# Self-limited saturation current of a SiC JFET cascode

In a cascode, a normally-on JFET and a low-voltage MOSFET carry the same current, and the voltage drop across the MOSFET reverse-biases the JFET gate. A larger current therefore lowers the JFET's gate overdrive. This worked problem derives the saturation current that results from this negative feedback and evaluates it for a model of a 1.2 kV SiC JFET in series with a 5 mΩ silicon MOSFET.

## Problem

### Circuit and conventions

The MOSFET source is the source terminal of the cascode and is taken as ground. The MOSFET drain is connected to the JFET source, and the potential of this middle node is $v$. The JFET gate is connected to ground. The JFET drain is the drain terminal of the cascode, at potential $V_D$. The current $I$ is positive when it flows from the drain terminal to ground.

With this wiring the gate-source voltage of the JFET is $V_{GS}=-v$. The JFET is normally on, so its threshold voltage $V_T$ is negative, and we write $V=\lvert V_T\rvert$. The italic $V$ is this quantity and the upright V is the volt. The gate overdrive of the JFET is

$$u=V_{GS}+V=V-v .$$

### Premises

**1. JFET channel.** Let $w$ be the voltage between the drain end of the channel and the JFET source. The channel follows a square law with a constant coefficient $\beta$:

$$
I=\begin{cases}
\beta\left(uw-\tfrac12 w^2\right), & u>0,\ 0\le w\le u \quad\text{(below saturation)},\\[2pt]
\tfrac12\beta u^2, & u>0,\ w\ge u \quad\text{(saturation)},\\[2pt]
0, & u\le 0 \quad\text{(cut-off)}.
\end{cases}
\tag{1}
$$

**2. Drift region.** A constant resistance $R_d$ lies between the drain end of the channel and the drain terminal.

**3. MOSFET.** In parts (a) to (e) the MOSFET is switched on and acts as a constant resistance $R$, so that $v=IR$. Part (f) replaces this premise with a square law.

**4. Operating conditions.** The circuit is in a steady state and the temperature is held fixed, so that all parameters are constants. No gate current and no avalanche current flow. The terminal voltage lies between zero and the voltage rating.

### Data

The entries marked as assumed are round parameters of a model device. All numerical results below belong to that model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| JFET voltage rating | | 1.2 kV | given |
| MOSFET on-resistance | $R$ | 5 mΩ | given |
| Magnitude of the JFET threshold | $V$ | 6 V | assumed |
| JFET square-law coefficient | $\beta$ | 10 A/V² | assumed |
| Drift resistance | $R_d$ | 12 mΩ | assumed |
| MOSFET gate overdrive at full drive | $U_0$ | 8 V | assumed |
| Bus voltage | $V_B$ | 800 V | given |
| Threshold tolerance | $\delta V$ | ±0.5 V | given |
| Target saturation current | $I_t$ | 100 A | given |

### Tasks

- **(a)** Derive the saturation current $I_\mathrm{sat}$ of the cascode in terms of $\beta$, $V$ and $R$.
- **(b)** Evaluate it, compare it with the current of the JFET without feedback, and find its limits for small and large $R$.
- **(c)** Find the output characteristic, the on-resistance and the terminal voltage at which saturation begins. Find how voltage and power are shared when the bus voltage stands across the conducting cascode.
- **(d)** Find the sensitivity of $I_\mathrm{sat}$ to each parameter and the spread of current caused by the threshold tolerance.
- **(e)** Lower $I_\mathrm{sat}$ to $I_t$ by changing one of $R$, $\beta$ and $V$. Which change adds the least on-resistance?
- **(f)** Repeat the calculation with a square-law MOSFET, and find the gate overdrive below which the MOSFET sets the current.

## Solution

### (a) The saturation current

By premise 3 the overdrive is $u=V-IR$. Inserting it into the saturation branch of (1) gives an equation with the current on both sides:

$$I=\frac{\beta}{2}\,(V-IR)^2,\qquad 0\le IR<V. \tag{2}$$

The inequality is the condition $u>0$ under which that branch holds. As $I$ goes from $0$ to $V/R$, the left side rises from zero and the right side falls from $\beta V^2/2$ to zero. There is therefore one solution in this interval, and no second one.

Define two dimensionless quantities,

$$x=\beta RV,\qquad s=\sqrt{1+2x}. \tag{3}$$

The units of $x$ are (A/V²)(V/A)(V) = 1, as required. Expanding the square in (2) and multiplying by 2 gives

$$\beta R^2I^2-2(1+x)\,I+\beta V^2=0 .$$

A quarter of the discriminant is $(1+x)^2-\beta^2R^2V^2=(1+x)^2-x^2=s^2$, so the two roots are

$$I_\pm=\frac{1+x\pm s}{\beta R^2}.$$

Their sum and their product are positive, so both roots are positive. The product is $I_+I_-=(V/R)^2$, and the roots are distinct, so $I_-<V/R<I_+$. The larger root would make $u$ negative. There the JFET is cut off and the saturation branch does not apply, so we discard it. The smaller root is the saturation current:

$$\boxed{\,I_\mathrm{sat}=\frac{1+\beta RV-\sqrt{1+2\beta RV}}{\beta R^2}\,} \tag{4}$$

The prefactor $1/(\beta R^2)$ has the units (V²/A)(A²/V²) = A. Equation (4) holds under premises 1 to 4 when the channel is saturated, $w\ge u$. Part (c) turns this into a condition on the terminal voltage. The drift resistance does not appear in (4), because it lies outside the loop formed by the JFET gate, the JFET source and the MOSFET.

Two other forms of the result will be needed. From (3), $x=(s^2-1)/2$, and hence $1+x-s=(s-1)^2/2$. Substituting this into (4) and using $\beta R=x/V$ gives the MOSFET drop and the overdrive in saturation:

$$v_\mathrm{sat}=I_\mathrm{sat}R=V\,\frac{s-1}{s+1},\qquad u_\mathrm{sat}=V-v_\mathrm{sat}=V\,\frac{2}{s+1}. \tag{5}$$

Let $I_0=\beta V^2/2$ be the saturation current of the JFET without feedback, that is, with its gate tied to its own source. Then $I_\mathrm{sat}=\beta u_\mathrm{sat}^2/2$ becomes

$$I_\mathrm{sat}=I_0\left(\frac{2}{1+s}\right)^2. \tag{6}$$

### (b) Numbers and limits

The current without feedback is

$I_0$ = $\tfrac12$ × (10 A/V²) × (6 V)² = 180 A.

The quantities that enter (4) are:

- $x$ = (10 A/V²) × (5 mΩ) × (6 V) = 0.300
- $s=\sqrt{1+2x}$ = 1.26491
- $1+x-s$ = 0.03509
- $1/(\beta R^2)$ = 4000 A

The saturation current is the product of the last two:

$I_\mathrm{sat}$ = 0.03509 × 4000 A = **140.4 A**.

To check it, go once around the feedback loop. The MOSFET drops (140.4 A) × (5 mΩ) = 0.702 V. This lowers the overdrive from 6 V to 5.298 V. The saturation branch of (1) then gives $\tfrac12$ × (10 A/V²) × (5.298 V)² = 140.4 A, which is the current we started from. The feedback has removed 22.0 % of $I_0$. The discarded root would need a MOSFET drop of 51.3 V, which exceeds $V$.

Since $s>1$ for any $R>0$, equations (6) and (5) give two upper bounds:

$$I_\mathrm{sat}<I_0,\qquad I_\mathrm{sat}<\frac{V}{R}.$$

Each bound is approached in one limit. For small $x$, insert the series $s=1+x-\tfrac12x^2+\tfrac12x^3-\tfrac58x^4+\dots$ into (4), written as $I_\mathrm{sat}/I_0=2(1+x-s)/x^2$. The result is

$$\frac{I_\mathrm{sat}}{I_0}=1-x+\frac54x^2+O(x^3).$$

For $x\to\infty$ the ratio $(s-1)/(s+1)$ tends to 1, so $I_\mathrm{sat}R/V\to1$. In this limit the MOSFET drop uses up the whole threshold voltage and the current becomes independent of $\beta$. The table shows the passage from one limit towards the other at fixed $\beta$ and $V$.

The plot below follows this passage over a wider range of $R$, comparing $I_\mathrm{sat}$ from (4) with the smaller of its two bounds for $\beta$ = 10 A/V² and $V$ = 6 V. The current stays close to $I_0$ = 180 A at small $R$ and approaches $V/R$ slowly from below at large $R$. The two bounds meet at $x=2$, or $R$ = 33.3 mΩ, where the current is only 38.2 % of either.

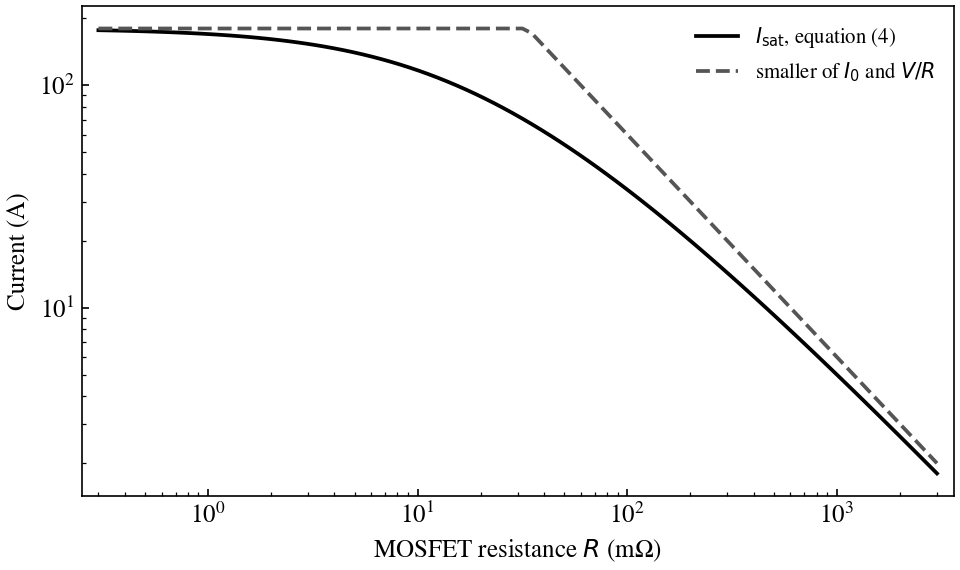

| $R$ (mΩ) | $x$ | $I_\mathrm{sat}$ (A) | $I_\mathrm{sat}/I_0$ | $I_\mathrm{sat}R/V$ |
|---|---|---|---|---|
| 1 | 0.0600 | 169.9 | 0.944 | 0.0283 |
| 5 | 0.300 | 140.4 | 0.780 | 0.117 |
| 20 | 1.20 | 89.0 | 0.495 | 0.297 |
| 100 | 6 | 33.9 | 0.189 | 0.566 |

### (c) Output characteristic and voltage sharing

Below saturation, the first branch of (1) is a quadratic equation for $w$. Its root with $w\le u$ is

$$w=u-\sqrt{u^2-\frac{2I}{\beta}},\qquad u=V-IR .$$

The terminal voltage is the sum of the drops across the MOSFET, the channel and the drift region, $V_D=IR+w+IR_d$. The term $IR$ cancels against the one in $u$, leaving

$$V_D=V+IR_d-\sqrt{(V-IR)^2-\frac{2I}{\beta}} . \tag{7}$$

The expression under the root falls from $V^2$ at $I=0$ to zero at $I=I_\mathrm{sat}$, where its vanishing is equation (2). Differentiating (7) gives

$$\frac{dV_D}{dI}=R_d+\frac{R\,(V-IR)+1/\beta}{\sqrt{(V-IR)^2-2I/\beta}} .$$

This slope is positive and diverges as $I\to I_\mathrm{sat}$. The current therefore rises monotonically with $V_D$ and joins the saturation plateau with a horizontal tangent.

At $I=0$ the slope is the on-resistance,

$$R_\mathrm{on}=R_d+R+R_\mathrm{ch},\qquad R_\mathrm{ch}=\frac{1}{\beta V}. \tag{8}$$

Here $R_\mathrm{ch}$ is the channel resistance at zero current. It follows that $x=R/R_\mathrm{ch}$: the strength of the feedback is set by the ratio of the MOSFET resistance to the channel resistance. With the data,

$R_\mathrm{on}$ = 12 mΩ + 5 mΩ + 16.7 mΩ = **33.7 mΩ**.

Saturation begins where the root in (7) vanishes, at the knee voltage

$$V_K=V+I_\mathrm{sat}R_d . \tag{9}$$

Its value is $V_K$ = 6 V + (140.4 A) × (12 mΩ) = **7.68 V**. The table lists the three drops at several currents, with the knee in the last row.

| $I$ (A) | MOSFET, $IR$ (V) | Channel, $w$ (V) | Drift region, $IR_d$ (V) | $V_D$ (V) |
|---|---|---|---|---|
| 20 | 0.100 | 0.349 | 0.240 | 0.689 |
| 70 | 0.350 | 1.417 | 0.840 | 2.607 |
| 120 | 0.600 | 3.128 | 1.440 | 5.168 |
| 140.4 | 0.702 | 5.298 | 1.684 | 7.684 |

For $V_D\ge V_K$ the channel voltage is $w=V_D-I_\mathrm{sat}(R+R_d)$, which by (9) is at least $u_\mathrm{sat}$. Thus $V_D\ge V_K$ is the condition under which (4) gives the current. Beyond the knee the drops across both resistances stay fixed, and each additional volt appears across the saturated channel.

The bus voltage of 800 V lies between the knee and the rating, so the cascode carries $I_\mathrm{sat}$. The MOSFET holds 0.702 V, and the JFET, including its drift region, holds the remaining 799.3 V. The dissipated powers are:

- MOSFET: $I_\mathrm{sat}^2R$ = (140.4 A)² × (5 mΩ) = 98.5 W
- JFET: $I_\mathrm{sat}(V_B-v_\mathrm{sat})$ = (140.4 A) × (799.3 V) = 112 kW

Both devices carry the same current, so the MOSFET's share of the power equals its share of the voltage, $v_\mathrm{sat}/V_B$ = 0.0877 %. By (5), the MOSFET drop stays below $V$ for any bus voltage allowed by premise 4.

### (d) Loop gain and sensitivity

The transconductance of the saturated JFET is $g_m=\partial I/\partial V_{GS}=\beta u_\mathrm{sat}$. A current change $dI$ shifts the gate-source voltage by $-R\,dI$, which in turn changes the current by $-g_mR\,dI$. The loop gain is therefore $g_mR$, and by (3) and (5)

$$g_mR=\frac{2x}{s+1}=s-1 . \tag{10}$$

Here $g_m$ = (10 A/V²) × (5.298 V) = 53.0 A/V, and the loop gain is 0.265.

Now let all three parameters vary. The logarithmic differential of (2), taken at $I=I_\mathrm{sat}$, is

$$\frac{dI}{I}=\frac{d\beta}{\beta}+\frac{2}{u_\mathrm{sat}}\left(dV-R\,dI-I\,dR\right).$$

Equation (5) gives $V/u_\mathrm{sat}=(s+1)/2$ and $IR/u_\mathrm{sat}=(s-1)/2$. Moving the term in $dI$ to the left produces the factor $1+(s-1)=s$ there. Dividing by it, we obtain

$$\frac{dI_\mathrm{sat}}{I_\mathrm{sat}}=\frac1s\,\frac{d\beta}{\beta}+\left(1+\frac1s\right)\frac{dV}{V}-\left(1-\frac1s\right)\frac{dR}{R}. \tag{11}$$

The current thus rises with $\beta$ and with $V$, and falls with $R$. The three coefficients are the relative change of current per relative change of each parameter:

| Parameter | No feedback, $s=1$ | This cascode | Limit $s\to\infty$ |
|---|---|---|---|
| $\beta$ | 1 | 0.791 | 0 |
| $V$ | 2 | 1.79 | 1 |
| $R$ | 0 | −0.209 | −1 |

Feedback weakens the dependence on both JFET parameters and introduces a dependence on the MOSFET resistance. The coefficient of $V$ exceeds 1 at every finite $s$, so a small relative error in the threshold produces a larger relative error in the current, however strong the feedback.

For the stated tolerance, evaluate $I_0$ and (4) at both ends of the threshold range:

| $V$ (V) | $I_0$ (A) | $I_\mathrm{sat}$ (A) |
|---|---|---|
| 5.5 | 151.25 | 120.04 |
| 6.0 | 180.00 | 140.36 |
| 6.5 | 211.25 | 161.91 |

Without feedback the full spread is 60 A, or 33.3 % of the nominal current. In the cascode it is **41.9 A**, or 29.8 %. The linear relation (11) gives $\partial I_\mathrm{sat}/\partial V=g_m/s$ = 41.9 A/V. Multiplied by the width of the threshold range, this predicts a spread of 41.9 A.

### (e) Reaching the target current

Set $I=I_t$ in (2), take the positive square root, and solve for one parameter at a time with the other two held at their original values:

$$R'=\frac{V-\sqrt{2I_t/\beta}}{I_t},\qquad \beta'=\frac{2I_t}{(V-I_tR)^2},\qquad V'=I_tR+\sqrt{\frac{2I_t}{\beta}} . \tag{12}$$

The first expression needs $I_t<I_0$ and the second needs $I_tR<V$. The target meets both conditions, since it is below $I_\mathrm{sat}$. With $\sqrt{2I_t/\beta}$ = 4.472 V and $I_tR$ = 0.500 V, equations (12) and (8) give three designs with the same saturation current of 100 A. The drift resistance is the same in all three.

| Change | New value | $R_\mathrm{on}$ (mΩ) | Increase of $R_\mathrm{on}$ (%) |
|---|---|---|---|
| Raise $R$ | 15.3 mΩ | 43.9 | 30.5 |
| Lower $\beta$ | 6.61 A/V² | 42.2 | 25.4 |
| Lower $V$ | 4.97 V | 37.1 | 10.2 |

**Lowering the magnitude of the threshold adds the least on-resistance.** To see that this order does not depend on the numbers chosen, use (2) to eliminate $\beta$ from the channel resistance:

$$R_\mathrm{ch}=\frac{(V-I_\mathrm{sat}R)^2}{2I_\mathrm{sat}V}=\frac{V}{2I_\mathrm{sat}}-R+\frac{I_\mathrm{sat}}{2}\,\frac{R^2}{V}.$$

The term $-R$ cancels the MOSFET resistance in (8), so that

$$R_\mathrm{on}=R_d+\frac{V}{2I_\mathrm{sat}}+\frac{I_\mathrm{sat}}{2}\,\frac{R^2}{V}. \tag{13}$$

The first two designs share $V$ and $I_\mathrm{sat}$, and the first has the larger $R$. By (13) it has the larger on-resistance. The last two designs share $R$ and $I_\mathrm{sat}$. At fixed values of these, the derivative of (13) with respect to $V$ is $[1-(I_\mathrm{sat}R/V)^2]/(2I_\mathrm{sat})$, which is positive because $I_\mathrm{sat}R<V$. The design with the smaller $V$ therefore has the smaller on-resistance. Within the model, the order in the table holds for any positive target below the original saturation current.

### (f) A square-law MOSFET

Replace premise 3 as follows. At gate overdrive $U$ the MOSFET carries

$$I=\begin{cases}k\left(Uv-\tfrac12v^2\right), & 0\le v\le U,\\[2pt] \tfrac12kU^2, & v\ge U.\end{cases} \tag{14}$$

Its resistance at small $v$ is $1/(kU)$. Requiring this to equal $R$ at full drive fixes $k=1/(RU_0)$ = 25 A/V². We keep the terminal voltage high enough to saturate the JFET.

At full drive $U_0>V$, while a conducting JFET requires $v<V$. The MOSFET is therefore on the first branch of (14). Equating the two device currents gives

$$\frac{\beta}{2}(V-v)^2=\frac1R\left(v-\frac{v^2}{2U_0}\right).$$

With $y=v/V$ and $r=V/U_0$ this becomes $x(1-y)^2=2y-ry^2$, or

$$(x+r)\,y^2-2(1+x)\,y+x=0 .$$

The left side equals $x>0$ at $y=0$ and $r-2<0$ at $y=1$, so the smaller root is the one between 0 and 1. After rationalising, that root and the corresponding current are

$$y=\frac{x}{1+x+\sqrt{1+2x-xr}},\qquad I=I_0\,(1-y)^2 . \tag{15}$$

For $r\to0$ the root becomes $x/(1+x+s)=(s-1)/(s+1)$, which reproduces (5). A positive $r$ reduces the denominator, so the MOSFET drop is larger and the current is smaller than with a constant resistance.

Here $r$ = 0.750 and $y$ = 0.1213. The MOSFET drop is 0.728 V and the current is **139.0 A**. This is 0.99 % below the result of (4).

Finally, lower $U$ at fixed $k$. As a function of $v$, the MOSFET current rises and then stays constant, while the JFET current falls to zero at $v=V$. The operating point is their crossing. It coincides with the onset of MOSFET saturation, $v=U$, at the overdrive $U^*$ that satisfies $k\,U^{*2}=\beta\,(V-U^*)^2$ with $U^*<V$. Taking the positive square root gives

$$U^*=\frac{V}{1+\sqrt{k/\beta}} . \tag{16}$$

With $\sqrt{k/\beta}$ = 1.581, this is $U^*$ = **2.32 V**, and the current there is $\tfrac12kU^{*2}$ = 67.5 A.

For $U<U^*$, the JFET current at $v=U$ exceeds the MOSFET's saturation current. The crossing then lies on the MOSFET plateau, and the cascode carries $\tfrac12kU^2$, independent of $\beta$ and $V$. For $U>U^*$, the crossing lies below MOSFET saturation, and the JFET limits the current through the gate bias that the MOSFET drop supplies. The full drive of 8 V is in this second range.